A ferroelectric crystal is divided into domains, regions that each carry an electric polarization $\mathbf P$ in their own direction. Where two domains meet, their lattices have to fit together, and the wall between them may carry electric charge. How many electrons would it take to cancel that charge? The curves below follow from the geometry of a rhombohedral crystal, with rough values for bismuth ferrite. Domain $A$ is paired either with $B$ or with $B'$, whose polarization is opposite to that of $B$. The horizontal axis turns the wall through a quarter circle and a little beyond.

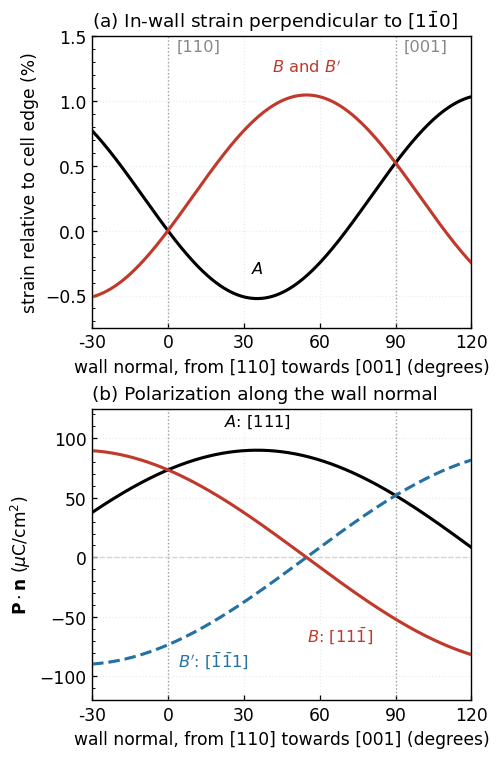

**Step 1: find walls that fit.** Each domain is slightly stretched along its polarization. Panel (a) shows how much this changes lengths along one direction in the wall. Along the other, $[1\bar10]$, the domains always match. A wall therefore fits without long-range stress only where the black and red curves cross.

Away from the crossings, the mismatch is the vertical gap. At 45° it is about $1.0-(-0.5)=1.5\,\%$, so the two lattices would slip out of step by one and a half cells in every hundred. The crossings leave just two wall normals, marked by the dotted lines. $B$ and $B'$ share a curve because reversing a polarization leaves the stretch unchanged, so strain can't tell these two partners apart.

**Step 2: find the charge.** Panel (b) can. It shows $\mathbf P\cdot\mathbf n$, the part of the polarization that points along the wall normal $\mathbf n$. If this part is the same on both sides, the wall is neutral. If it jumps, charge is left at the wall, and the charge per area is the size of the jump.

Follow the dotted $[001]$ line down into panel (b). One partner meets $A$ there. The other, $B$, lies as far below zero as $A$ lies above it. I read $+52$ and $-52\ \mu\mathrm{C/cm^2}$, each to about $\pm2$. With $\mathbf n$ pointing from $A$ to $B$, both polarizations point towards the wall, and its charge is positive:

$$\Sigma = 52-(-52)=104\pm4\ \mu\mathrm{C/cm^2}.$$

The $\pm4$ allows for both readings being off in the unfavourable direction.

**Step 3: count electrons.** Dividing by the elementary charge gives

$$\frac{1.04\times10^{-4}\ \mathrm{C/cm^2}}{1.60\times10^{-19}\ \mathrm{C}}=6.5\times10^{14}\ \text{per cm}^2,$$

with a reading uncertainty of about $0.3\times10^{14}$. To picture this, take the cell edge of a typical perovskite, about 0.4 nm. One cell face covers $0.16\ \mathrm{nm^2}=1.6\times10^{-15}\ \mathrm{cm^2}$, so the wall needs

$$6.5\times10^{14}\times1.6\times10^{-15}\approx1.0$$

electron per cell face, uncertain by about 0.04 from the reading and by a few per cent more from the rounded edge.

That is an enormous demand on an insulator: one mobile electron for every cell along the wall. This count assumes that both domains keep their full polarization. A real crystal could also reduce the charge by rotating or switching the polarization near the wall.

**Step 4: try the other wall.** Now use the dotted $[110]$ line. The partners have exchanged roles: $B$ gives the neutral wall and $B'$ the charged one. Read the new jump and repeat the division. On this plane the repeating patch is a rectangle, one cell edge by one face diagonal, with an area of $0.16\sqrt2\approx0.23\ \mathrm{nm^2}$. You should find about two electrons per patch.

The labels in panel (b) explain why the count doubles. Going from $A$ to $B$ reverses one of the three equal-sized components of the polarization; going from $A$ to $B'$ reverses two. On its charged wall, each reversed component adds the same charge per repeating patch. How much it adds depends on the material: the polarization and cell size used here happen to make it about one electron. With half the polarization and the same cells, it would be half an electron, but the second wall would still need twice as many per patch as the first.